Sampling error of etch yields from molecular dynamics

An etch yield from molecular dynamics is an average over a finite number of simulated ion impacts, so it carries a statistical error. For Ar⁺ impacts on chlorinated silicon, this error depends on the number of silicon atoms removed and on how these atoms are grouped into emission events. The derivation below gives the standard error for Poisson emission and shows how to estimate it from a list of events.

1. Conventions and premises

The yield Y is the expected number of silicon atoms removed per Ar⁺ impact. Each trajectory is followed for the same fixed time after the impact, and a silicon atom counts if it has left the surface within that time. Chlorine atoms are not counted: a fragment SiₐCl_b contributes a silicon atoms, whatever the value of b.

An emission event is the joint departure of m silicon atoms, where m is a positive whole number. The departure of chlorine alone is not an event in this count.

Four premises are used.

(a) There are N impacts. Each strikes its own copy of the chlorinated surface, and the copies and impact points are drawn independently by the same procedure. The numbers of removed atoms X₁, X₂, …, X_N are therefore independent and have the same distribution.

(b) The number of events K in one impact follows a Poisson distribution with mean λ > 0:

P(K = k) = e^(−λ) λᵏ / k!  for every whole number k ≥ 0.

(c) The event sizes are independent of one another and of K. An event has size m with probability p_m, and the p_m sum to 1.

(d) The mean square event size is finite.

Two kinds of average occur. Angle brackets denote an average over events:

⟨m⟩ = Σ m p_m,  ⟨m²⟩ = Σ m² p_m.

The symbol E[…] denotes an expectation over impacts, including those that remove nothing. The variance is Var(X) = E[X²] − E[X]².

The simulation estimates Y by the sample mean

Ŷ = (X₁ + X₂ + … + X_N) / N.

Its standard error is the square root of Var(Ŷ). The relative standard error r is this square root divided by the true yield Y.

2. Mean number of atoms per impact

Suppose that an impact causes exactly k events, with sizes m₁, …, m_k. The number of removed atoms is then

X = m₁ + m₂ + … + m_k.

Each term has mean ⟨m⟩, so the expectation at fixed k is k⟨m⟩. Averaging over k replaces k by E[K] = λ. Hence

Y = E[X] = λ⟨m⟩.  (1)

The yield is the mean number of events per impact times the mean number of atoms per event.

3. Variance for one impact

At fixed k, the square of the sum contains two kinds of term:

X² = Σᵢ mᵢ² + Σ_(i≠j) mᵢ mⱼ.

The first sum has k terms, each with mean ⟨m²⟩. The second has k(k − 1) terms, because each of the k events can be paired with k − 1 others. By premise (c) the two sizes in a pair are independent, so each of these terms has mean ⟨m⟩². Therefore

E[X² | K = k] = k⟨m²⟩ + k(k − 1)⟨m⟩².

Averaging over the number of events gives

E[X²] = E[K]⟨m²⟩ + E[K(K − 1)]⟨m⟩².  (2)

This equation does not yet use the Poisson form. For the Poisson distribution, the factor k(k − 1) in E[K(K − 1)] follows from differentiating λᵏ twice with respect to λ:

E[K(K − 1)] = e^(−λ) Σ k(k − 1) λᵏ / k!
= λ² e^(−λ) d²/dλ² Σ λᵏ / k!
= λ².

The sums run over all k ≥ 0. The last sum is the series of e^λ, which equals its own derivative. Inserting this result and E[K] = λ into equation (2) gives

E[X²] = λ⟨m²⟩ + λ²⟨m⟩².

By equation (1), the last term equals E[X]². Subtracting it leaves

Var(X) = λ⟨m²⟩.  (3)

The variance contains the mean square size, not the square of the mean size. It thus includes both the fluctuation in the number of events and the fluctuation in their sizes.

4. Relative error after N impacts

The variance of a sum of independent quantities is the sum of their variances. The N impacts together therefore have variance Nλ⟨m²⟩. Division of the sum by N divides its variance by N²:

Var(Ŷ) = λ⟨m²⟩ / N.

The squared relative error is this variance divided by Y²:

r² = λ⟨m²⟩ / (N Y²).

Equation (1) gives λ = Y/⟨m⟩. Substituting this and taking the square root yields the result:

r = √[ ⟨m²⟩ / (⟨m⟩ N Y) ].  (4)

The product NY is the expected total number of removed silicon atoms. With the abbreviation

g = ⟨m²⟩ / ⟨m⟩,

the result reads r = √[g/(NY)]. The error is the same as for single-atom Poisson emission with an expected total of NY/g atoms.

5. Why clusters raise the error

The difference between g and 1 is

g − 1 = ⟨m² − m⟩ / ⟨m⟩ = ⟨m(m − 1)⟩ / ⟨m⟩.

Since m is at least 1, no term in the average is negative. The difference is zero if every event removes one atom, and it is positive if any larger event has nonzero probability. Hence

r ≥ 1/√(NY),

with equality for purely single-atom emission.

This comparison holds N and Y fixed. Under that condition, larger events must be rarer, because λ = Y/⟨m⟩. If every event removes two atoms, for example, then g = 2. The same yield then comes from half as many events, and the same relative error requires twice as many impacts.

A comparison at fixed λ takes a different form. Replacing Y by λ⟨m⟩ in equation (4) gives

r² = (1/(Nλ)) · ⟨m²⟩/⟨m⟩².

The variance of the event size, ⟨m²⟩ − ⟨m⟩², cannot be negative, so the last factor is at least 1. The relative error is therefore also at least 1/√(Nλ), where Nλ is the expected number of events. A spread of event sizes raises it above this bound.

6. Estimating the error from the event list

The averages in equation (4) need not be known in advance. Let two sums run over all events in all N impacts:

S₁ = Σ m,  S₂ = Σ m².

The first is the total number of removed silicon atoms, so Ŷ = S₁/N. The argument that led to equation (1) also applies with m² in place of m, and it gives

E[S₂] = Nλ⟨m²⟩ = N² Var(Ŷ).

Thus S₂/N² is an unbiased estimate of Var(Ŷ). If at least one event has occurred, dividing its square root by Ŷ gives an estimate of the relative error:

r̂ = √S₂ / S₁.  (5)

The grouping of atoms matters here. Suppose that two fragments with m and m′ silicon atoms leave because of the same bond-breaking process, so that their departures form one joint event. Its contribution to S₂ is

(m + m′)² = m² + m′² + mm′ + m′m.

Listing the fragments as two separate events omits the cross terms mm′ and m′m and lowers the estimated error. The yield estimate does not change, because S₁ is the same in both cases.

7. Effect of the Poisson premise at low event rates

Premise (b) allows several events in one impact. Consider instead a model in which an impact causes one event with probability λ and otherwise none, where λ ≤ 1. Then K(K − 1) = 0 in every impact, and equation (2) gives E[X²] = λ⟨m²⟩. The mean is still λ⟨m⟩, so

Var(X) = λ⟨m²⟩ − λ²⟨m⟩².

Compared with equation (3), the variance is smaller by the fraction

λ⟨m⟩² / ⟨m²⟩ = Y/g.

Since ⟨m⟩² ≤ ⟨m²⟩, this fraction is at most λ. The two counting models therefore approach the same relative error as λ tends to zero with the event-size distribution held fixed. The factor g remains in that limit: rare emission does not remove the effect of clusters.

8. Numerical illustration: Ar⁺ on chlorinated silicon near threshold

Take N = 2000 independent Ar⁺ impacts. The near-threshold condition is represented by an assumed mean of λ = 0.04 events per impact. The assumed probabilities for events with one, two and three silicon atoms are p₁ = 0.7, p₂ = 0.2 and p₃ = 0.1. The results below belong to this model.

The event averages are

⟨m⟩ = Σ m p_m = 1.40,
⟨m²⟩ = Σ m² p_m = 2.40,
g = ⟨m²⟩/⟨m⟩ = 1.71.

Equation (1) gives a yield of Y = 0.0560 silicon atoms per ion. The expected totals are Nλ = 80 events and NY = 112 silicon atoms. Equation (4) then gives

r = √[g/(NY)] = 12.4 %.

The corresponding standard error of the yield is rY = 0.00693 silicon atoms per ion. Counting every removed atom as an independent event would give 1/√(NY) = 9.45 %, which understates the error. With at most one event per impact, as in section 7, the relative error would be 12.2 %.

For a target relative error of 5 %, equation (4) is solved for the number of impacts:

N = g / (Y r²).

Rounded up to a whole number, this requires 12245 impacts. The single-atom formula would require 7143 at the same yield. The ratio of the two requirements, before rounding, is g: the cluster contribution multiplies the number of trajectories needed by 1.71.

Solving equation (4) for the number of impacts amounts to finding where the curve of r against N meets the target error, shown here together with the single-atom formula for fixed λ = 0.04, p₁ = 0.7, p₂ = 0.2 and p₃ = 0.1. Both errors fall as 1/√N, but the curve with clusters lies higher throughout and reaches 5 % only near N = 12245, compared with 7143 for single atoms.

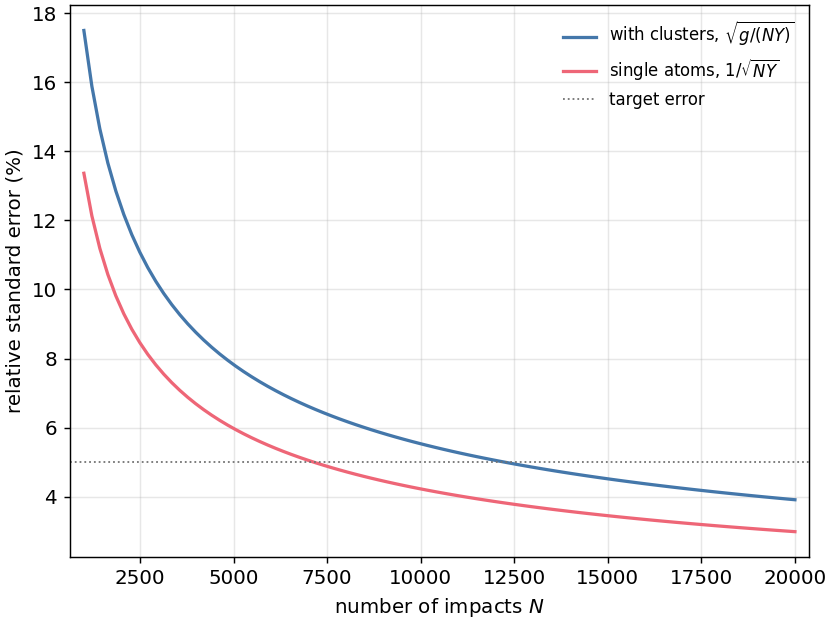

